\section{Crossover between generation and diffusion dark current}

A reverse-biased photodiode collects two thermal currents in the dark. One is generated inside the depletion region and scales as the intrinsic density $n_i$. The other diffuses in from the neutral substrate and scales as $n_i^2$. For a substrate much thicker than the diffusion length $L$ they are equal at the temperature $T_*$ where
\begin{equation}
n_i(T_*)=\frac{N_A W L}{D\,\tau_g}. \label{eq:main}
\end{equation}
Here $N_A$ is the acceptor density, $W$ the depletion width, $D$ the electron diffusion coefficient and $\tau_g$ the generation lifetime. This page derives the result and extends it to thin substrates.

\subsection{Model and conventions}

The junction is one-dimensional, in steady state, with a uniform p-type substrate. Current densities $J$ are magnitudes, $q>0$ is the elementary charge, and $k$ is Boltzmann's constant. The premises are:
\begin{itemize}
\item Reverse bias removes carriers from the depletion region, so that $n,p\ll n_i$ throughout $W$ and the electron density at its edge is zero.
\item The substrate is extrinsic, $n_i\ll N_A$, with equilibrium electron density $n_p=n_i^2/N_A$.
\item $W$, $D$ and the lifetimes do not depend on temperature.
\item The model contains no current from the n side or from the depleted oxide interface.
\end{itemize}

The generation lifetime is defined by a volume rate $n_i/\tau_g$. Integration over the depletion region gives
\begin{equation}
J_{\rm gen}=\frac{q n_i W}{\tau_g}.
\end{equation}

In the neutral region, $0<x<d$, the excess density $\Delta n=n-n_p$ obeys $D\,\Delta n''=\Delta n/\tau_n$, where $\tau_n$ is the electron recombination lifetime and $L=\sqrt{D\tau_n}$. The boundary conditions are $\Delta n(0)=-n_p$ and, for a back surface with recombination velocity $S$, $-D\,\Delta n'(d)=S\,\Delta n(d)$. With $\delta=d/L$ and $s=SL/D$ the solution is
\begin{equation}
\Delta n=-n_p\,\frac{\cosh[(d-x)/L]+s\sinh[(d-x)/L]}{\cosh\delta+s\sinh\delta}.
\end{equation}
Its slope at $x=0$ sets the diffusion current:
\begin{equation}
J_{\rm diff}=\frac{qDn_i^2}{N_AL}\,F,\qquad
F(\delta,s)=\frac{s+\tanh\delta}{1+s\tanh\delta}. \label{eq:F}
\end{equation}

\subsection{Dimensional analysis}

The quantities are $J/q$, $n_i$, $N_A$, $W$, $L$, $d$, $D$, $\tau_g$ and $S$; the lifetime $\tau_n=L^2/D$ is not independent. Multiplying $J$ and all densities by one factor leaves the equations unchanged at given $W$. Carrier number therefore counts as a dimension beside length and time, and nine quantities form six dimensionless groups:
\begin{equation}
\frac{J\tau_g}{qn_iW},\quad \frac{n_i}{N_A},\quad
\Lambda=\frac{WL}{D\tau_g},\quad \frac{W}{L},\quad \delta,\quad s.
\end{equation}
The sum of the two currents is
\begin{equation}
\frac{J\tau_g}{qn_iW}=1+\frac{n_i}{N_A}\frac{F(\delta,s)}{\Lambda}.
\end{equation}
The group $W/L$ has dropped out as a separate variable. The two terms are equal at
\begin{equation}
n_*=\frac{N_A\Lambda}{F}=\frac{N_AWL}{D\tau_gF}. \label{eq:nstar}
\end{equation}
For $\delta\to\infty$, $F\to1$ and Eq.~(\ref{eq:main}) follows.

\subsection{Temperature: low and high}

Let $\rho=n_i/n_*$. Then $J_{\rm diff}/J_{\rm gen}=\rho$, and
\begin{equation}
J=\frac{qn_*W}{\tau_g}\,(\rho+\rho^2).
\end{equation}
Since $n_i$ rises with temperature, generation dominates below $T_*$ and diffusion above it. On the cold side $J=J_{\rm gen}(1+\rho)$; on the hot side $J=J_{\rm diff}(1+1/\rho)$.

For a constant gap $E_g$ and a prefactor proportional to $T^{3/2}$,
\begin{equation}
n_i=n_r\left(\frac{T}{T_r}\right)^{3/2}e^{x_r-x},\qquad x=\frac{E_g}{2kT}, \label{eq:ni}
\end{equation}
where $n_r$ and $x_r$ are the values at a reference temperature $T_r$. The local activation energy is
\begin{equation}
E_a=-\frac{d\ln J}{d(1/kT)}=\left(\frac{E_g}{2}+\frac{3kT}{2}\right)\frac{1+2\rho}{1+\rho}.
\end{equation}
The last factor is $1+\rho$ to first order on the cold side, $3/2$ at the crossover, and $2-1/\rho$ to first order on the hot side. An Arrhenius plot thus doubles its slope, apart from the change of the $kT$ term.

The hot regime must also satisfy $n_i\ll N_A$. It therefore needs a window $n_*\ll n_i\ll N_A$, which exists if $\Lambda\ll F$.

\subsection{From density to temperature}

Setting $n_i=n_*$ in Eq.~(\ref{eq:ni}) gives $x_*+\frac32\ln x_*=x_r+\frac32\ln x_r+\ln(n_r/n_*)$. With the Lambert function $\mathcal W$, defined by $\mathcal W e^{\mathcal W}=z$ for $z>0$, the solution is
\begin{equation}
x_*=\frac32\,\mathcal W\!\left[\frac{2x_r}{3}\,e^{2x_r/3}\left(\frac{n_r}{n_*}\right)^{2/3}\right],\qquad
T_*=\frac{E_g}{2kx_*}. \label{eq:T}
\end{equation}
If a parameter change multiplies $n_*$ by $e^u$, two derivatives of this relation give
\begin{equation}
\frac{T_*'}{T_*}=1+\frac{u}{g}+\frac{(2x_*+\frac32)\,u^2}{2g^3}+O(u^3),\qquad g=x_*+\frac32. \label{eq:shift}
\end{equation}
Power laws in $n_*$ become logarithmic shifts in $T_*$, divided by $g$.

\subsection{Substrate thickness and back surface}

\paragraph{Thick, $\delta\gg1$.} With $r=(s-1)/(s+1)$, Eq.~(\ref{eq:F}) becomes
\begin{equation}
F=\frac{1+re^{-2\delta}}{1-re^{-2\delta}}\simeq1+2re^{-2\delta}.
\end{equation}
The back surface enters exponentially weakly. At $S=D/L$, $r=0$ and $F=1$ for every thickness.

\paragraph{Thin, reflecting back, $\delta\ll1$, $S=0$.} Now $F=\tanh\delta\simeq\delta-\delta^3/3$, so
\begin{equation}
n_*\simeq\frac{N_AW}{d}\frac{\tau_n}{\tau_g}\left(1+\frac{\delta^2}{3}\right). \label{eq:refl}
\end{equation}
The diffusion current is the thermal generation in the whole neutral volume, $J_{\rm diff}\simeq qn_pd/\tau_n$.

\paragraph{Thin, absorbing back, $\delta\ll1$, $S\to\infty$.} Now $F=\coth\delta\simeq1/\delta+\delta/3$, so
\begin{equation}
n_*\simeq\frac{N_AWd}{D\tau_g}\left(1-\frac{\delta^2}{3}\right). \label{eq:abs}
\end{equation}

\paragraph{Thin, finite $S$.} To leading order $F\simeq(s+\delta)/(1+s\delta)$. This has three ranges:
\begin{itemize}
\item $S\ll d/\tau_n$: $F\simeq\delta(1+s/\delta)$, volume generation.
\item $d/\tau_n\ll S\ll D/d$: $F\simeq s(1+\delta/s-s\delta)$, surface generation, with $n_*\simeq N_AW/(S\tau_g)$.
\item $S\gg D/d$: $F\simeq\delta^{-1}[1-1/(s\delta)]$, limited by diffusion across the layer.
\end{itemize}
The crossovers lie at $S=d/\tau_n$, where volume and surface contribute equally, and at $S=D/d$, where $F$ is half of either neighbouring asymptote.

\subsection{Contamination}

Let traps of density $N_t$ have fixed capture coefficients, so that both lifetimes scale as $1/N_t$ and $\kappa=\tau_g/\tau_n$ is constant. For a Shockley--Read--Hall level at the intrinsic energy, $\tau_g=\tau_n+\tau_p$, where $\tau_p$ is the hole capture lifetime, and hence $\kappa=1+\tau_p/\tau_n$. The limits of Eq.~(\ref{eq:nstar}) are:

\begin{center}
\begin{tabular}{lll}
Substrate & $n_*$ & Scaling \\ \hline
thick & $N_AW/(\kappa\sqrt{D\tau_n})$ & $N_t^{1/2}$ \\
thin, reflecting & $N_AW/(\kappa d)$ & $N_t^0$ \\
thin, absorbing & $N_AWd/(\kappa D\tau_n)$ & $N_t^1$
\end{tabular}
\end{center}

In the thick case $J_{\rm gen}$ grows as $N_t$ but $J_{\rm diff}$ as $N_t^{1/2}$, because a shorter $L$ shrinks the volume that supplies electrons. Contamination therefore raises $T_*$. Thick and thin behaviour meet at $L=d$, that is, at $\tau_n=d^2/D$.

\subsection{Depletion width, bias and doping}

With $W$ and $N_A$ treated as independent and all else fixed, $n_*$ is proportional to each. In an abrupt one-sided junction the two are linked by $W^2=2\varepsilon V/(qN_A)$, where $\varepsilon$ is the permittivity and $V$ the total potential drop. At fixed $D$ and lifetimes, $n_*$ then scales as $(N_AV)^{1/2}$. The total current at the crossover is
\begin{equation}
J(T_*)=\frac{2qn_*W}{\tau_g}=\frac{4\varepsilon VL}{D\tau_g^2F},
\end{equation}
which does not contain $N_A$: doping moves the crossover temperature but not the current found there.

\subsection{Numbers for a contaminated wafer}

Take a model of an iron-contaminated wafer in which the iron enters through the lifetimes, $\tau_n=\tau_g=$ 10 $\mu$s. This is the limit $\tau_p\ll\tau_n$ of the level above, with $\kappa=1$. The assumed parameters are $N_A=$ 10¹⁵ cm$^{-3}$, $W=$ 2.0 $\mu$m, $D=$ 30 cm$^2$/s, $E_g=$ 1.1 eV and $n_r=$ 10¹⁰ cm$^{-3}$ at $T_r=$ 300 K. All results below belong to this model.

At what temperature does diffusion overtake generation in this wafer? The plot shows $J_{\rm gen}$, $J_{\rm diff}$ and their sum against temperature for a thick substrate, $F=1$, with the lifetimes, $N_A$, $W$ and $D$ fixed at the values above. The two components cross at $T_*=$ 432 K, and the total follows generation well below this temperature and approaches diffusion above it.

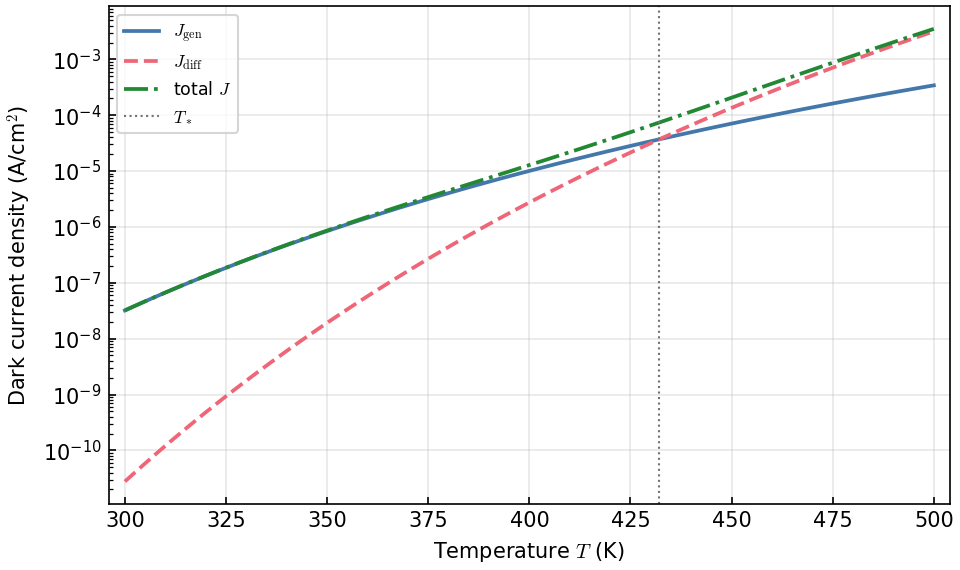

The diffusion length is 173 $\mu$m. A neutral substrate of given thickness 700 $\mu$m has $\delta=$ 4.04, and even an absorbing back changes $F$ from 1 by a fraction of 6.2 × 10⁻⁴. The lifetime at which $L=d$ is 163 $\mu$s, so this wafer lies on the thick side. For comparison, take a thinned layer with $d=$ 20 $\mu$m and the same remaining parameters:

\begin{center}
\begin{tabular}{llll}
Substrate & $F$ & $n_*$ (cm$^{-3}$) & $T_*$ (K) \\ \hline
thick & 1 & 1.15 × 10¹³ & 432 \\
thin, reflecting & 0.115 & 1.00 × 10¹⁴ & 498 \\
thin, absorbing & 8.70 & 1.33 × 10¹² & 381
\end{tabular}
\end{center}

For the thinned layer the two surface crossovers lie at $S=$ 200 cm/s and 15000 cm/s.

In the thick wafer $n_*/N_A=$ 0.0115. The ratio $\rho$ runs from $1/10$ to $10$ between 378 K and 503 K, so the change of regime is spread over 124 K. At $T_*$ the total current density is 7.40 × 10⁻⁵ A/cm$^2$ and the activation energy is 0.909 eV.

At an operating temperature of 333 K the currents are
\begin{itemize}
\item generation: 3.09 × 10⁻⁷ A/cm$^2$;
\item diffusion: 2.57 × 10⁻⁹ A/cm$^2$, a fraction 0.00834 of the generation current.
\end{itemize}
The wafer is on the generation side, with an activation energy of 0.598 eV. A pixel of assumed pitch 3.0 $\mu$m that collects the current of its own area receives 1.75 × 10⁵ electrons per second.

Two changes show the logarithmic response of $T_*$:
\begin{itemize}
\item Four times the trap density reduces both lifetimes to 2.50 $\mu$s. It doubles $n_*$ and raises $T_*$ to 451 K.
\item Equal electron and hole capture lifetimes, at unchanged $\tau_n$, give $\kappa=2$. This halves $n_*$ and lowers $T_*$ to 414.4 K. Equation~(\ref{eq:shift}) gives 413.7 K to first order and 414.4 K to second order.
\end{itemize}